# Series resistance law for SiO evaporation from a silicon melt

## Premises and conventions

- Oxygen leaves by O (in melt) + Si (liquid) → SiO (gas). One mole of SiO removes one mole of O. $J$ is the molar flux per unit melt surface, positive out of the melt.
- Steady state, flat surface, no oxygen source or sink inside the layers.
- $C$ is the molar concentration of dissolved O. At the surface the two phases are in equilibrium: $p_s = H C_s$, with $H$ in Pa m³/mol = J/mol, independent of the argon pressure $P$.
- Melt layer: $J = k_m (C_m - C_s)$, with $C_m$ the concentration in the stirred melt below it.
- Gas layer: ideal gas at uniform temperature $T$, dilute SiO, $J = k_g (p_s - p_b)/(RT)$. The purge gas above it is free of SiO, $p_b = 0$.

Abbreviation: $K = H/(RT)$, the ratio of SiO concentration in the gas to O concentration in the melt at the surface. $K$ is dimensionless.

## Smallest model: three sites, one unknown

Sites: stirred melt (fixed $C_m$), surface (unknown $C_s$), purge gas (fixed at zero). Two links join them, one per layer.

What enters the surface site must leave it:

$$k_m (C_m - C_s) = k_g K C_s .$$

Solve for the unknown:

$$C_s = \frac{k_m}{k_m + k_g K}\, C_m .$$

Insert it in $J = k_g K C_s$ and divide numerator and denominator by $k_m k_g K$:

$$J = \frac{C_m}{R_m + R_g}, \qquad R_m = \frac{1}{k_m}, \qquad R_g = \frac{1}{k_g K} = \frac{RT}{k_g H}.$$

The two resistances add. The gas share of the total is

$$\varphi = \frac{R_g}{R_m + R_g} = \frac{C_s}{C_m},$$

so the surface concentration directly displays the division of control:

- $R_g \to 0$: $C_s \to 0$ and $J \to k_m C_m$, melt control.
- $R_m \to 0$: $C_s \to C_m$ and $J \to k_g H C_m/(RT)$, gas control.

## Pressure dependence

For uniform layers $k_m = D_m/\delta_m$ and $k_g = D_g/\delta_g$. In a dilute gas at fixed temperature, Chapman–Enskog theory gives $D_g \propto 1/P$. With $D_0$ the value at a reference pressure $P_0$, $D_g = D_0 P_0/P$ and

$$R_g(P) = \frac{RT\,\delta_g}{H D_0}\,\frac{P}{P_0}.$$

At fixed $\delta_g$, $T$ and $H$ the gas resistance is proportional to $P$. The flux is not inversely proportional to $P$, because $R_m$ stays:

$$\frac{1}{J} = \frac{R_m + R_g(P_0)\,P/P_0}{C_m}, \qquad \frac{d\ln J}{d\ln P} = -\varphi .$$

At fixed $C_m$, $1/J$ is a straight line in $P$. Its intercept gives the melt resistance and its slope the gas resistance.

If the thickness itself varies as $\delta_g \propto P^{-m}$, the same formula gives $R_g \propto P^{1-m}$. Proportionality to $P$ therefore requires $m = 0$.

## Numbers at the reference pressure

The argon pressure is $P_0$ = 100 mbar. All other inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| temperature $T$ | 1700 K |
| O atoms per volume in the stirred melt | 10¹⁸ cm⁻³ |
| equilibrium constant $H$ | 250 J/mol |
| melt diffusivity $D_m$ | 5 × 10⁻⁴ cm²/s |
| melt layer $\delta_m$ | 0.05 mm |
| gas diffusivity $D_0$ at $P_0$ | 30 cm²/s |
| gas layer $\delta_g$ | 3 cm |

Division by Avogadro's constant gives $C_m$ = 1.66 mol/m³. Then:

- $k_m$ = 0.00100 m/s, so $R_m$ = 1000 s/m.
- $k_g$ = 0.100 m/s and $K$ = 0.0177, so $R_g$ = 565 s/m.
- $J$ = 0.00106 mol m⁻² s⁻¹.
- $\varphi$ = 0.361, $C_s$ = 0.600 mol/m³, $p_s$ = 150 Pa.

Control is mixed, with the larger share in the melt. Although $k_g$ exceeds $k_m$, the gas resistance is comparable to the melt resistance because $K$ is small: the resistances to compare are $1/k_m$ and $1/(k_g K)$.

Now vary the pressure, with $C_m$, $T$ and both thicknesses fixed:

| $P/P_0$ | $P$ (mbar) | $R_g$ (s/m) | $J$ (mol m⁻² s⁻¹) | $\varphi$ |
|---|---|---|---|---|
| 1/2 | 50 | 283 | 0.00129 | 0.220 |
| 1 | 100 | 565 | 0.00106 | 0.361 |
| 2 | 200 | 1130 | 7.79 × 10⁻⁴ | 0.531 |
| 4 | 400 | 2260 | 5.09 × 10⁻⁴ | 0.693 |

Doubling $P$ from $P_0$ doubles $R_g$ but multiplies $J$ by 0.735, not by 1/2. The two resistances are equal at $P = P_0 R_m/R_g(P_0)$ = 177 mbar.

The flux curve bends away from the flat melt limit $k_m C_m$ and approaches the falling gas limit $C_m/R_g(P)$ as the pressure rises, staying below both. Plotted is $J$ against $P$ on logarithmic axes, with $T$ = 1700 K, $C_m$ = 1.66 mol/m³ and the other assumed parameters fixed at their tabulated values. At the marked pressure the two limits cross, and the flux is half of either.

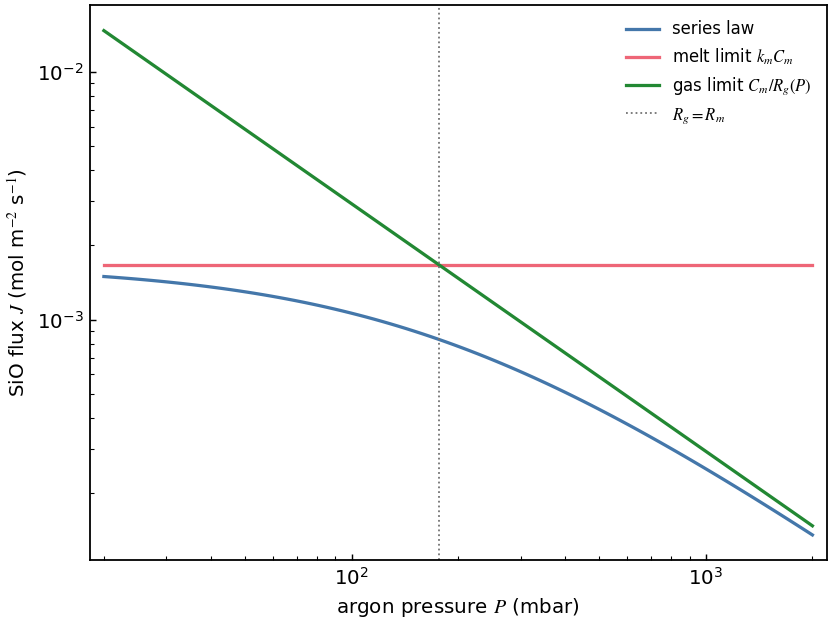

## Comparison with the general statement

**Continuous layers.** Let $z$ point upward with the surface at $z = 0$, and let the diffusivities vary with $z$:

$$J = -D_m(z)\frac{dC}{dz}\ \ (-\delta_m<z<0), \qquad J = -\frac{D_g(z)}{RT}\frac{dp}{dz}\ \ (0<z<\delta_g).$$

In steady state $J$ is the same at every $z$ and can be taken out of the integrals:

$$C_m - C_s = J\int_{-\delta_m}^{0}\frac{dz}{D_m}, \qquad p_s = J\,RT\int_{0}^{\delta_g}\frac{dz}{D_g}.$$

Use $p_s = H C_s$ to eliminate $C_s$. The result is the three-site formula with

$$\frac{1}{k_m} = \int_{-\delta_m}^{0}\frac{dz}{D_m}, \qquad \frac{1}{k_g} = \int_{0}^{\delta_g}\frac{dz}{D_g}.$$

The three-site model thus has no discretisation error in $J$. As a check, put one extra site in the middle of each layer and give each half-layer link the coefficient $2k_m$ or $2k_g$. The three balances return the same $C_s$ and the same $J$.

**A graded melt layer.** Let $D_m(z) = D_m(0)\,(1 + a|z|/\delta_m)$ with $a > 0$. Then

$$R_m = \frac{\delta_m}{D_m(0)}\,\frac{\ln(1+a)}{a}.$$

Take an assumed $a = 1$ and let $D_m(0)$ equal the tabulated $D_m$. The melt resistance becomes 693 s/m and the flux at $P_0$ becomes 0.00132 mol m⁻² s⁻¹. $R_g$ is unchanged, and so is the form of the law.

**SiO in the purge gas.** For $p_b \neq 0$ the surface balance reads $k_m(C_m - C_s) = k_g(HC_s - p_b)/(RT)$, which gives

$$J = \frac{C_m - p_b/H}{R_m + R_g}.$$

The driving difference changes; the resistances do not.

**Diluteness.** Let $x = p/P$ be the SiO mole fraction. If the argon is stagnant, SiO is also carried by the net gas flow:

$$J = -\frac{D_g P}{RT}\frac{dx}{dz} + xJ \quad\Rightarrow\quad J = \frac{k_g P}{RT}\,\ln\frac{1}{1-x_s}.$$

At equal $x_s$ this exceeds the linear gas law by the factor $-\ln(1-x_s)/x_s$, which tends to 1 as $x_s \to 0$. In the series law

$$x_s = \frac{H C_m}{P_0}\,\frac{R_g(P_0)}{R_m + R_g(P_0)P/P_0},$$

which falls as $P$ rises. The lowest pressure in the table therefore has the largest $x_s$, namely 0.0183, and there the factor is 1.009.

**Result.** Under the stated premises,

$$\boxed{J = \frac{C_m}{\dfrac{1}{k_m} + \dfrac{RT}{k_g H}}, \qquad \frac{RT}{k_g H} \propto P \ \text{ at fixed } \delta_g,\ T,\ H.}$$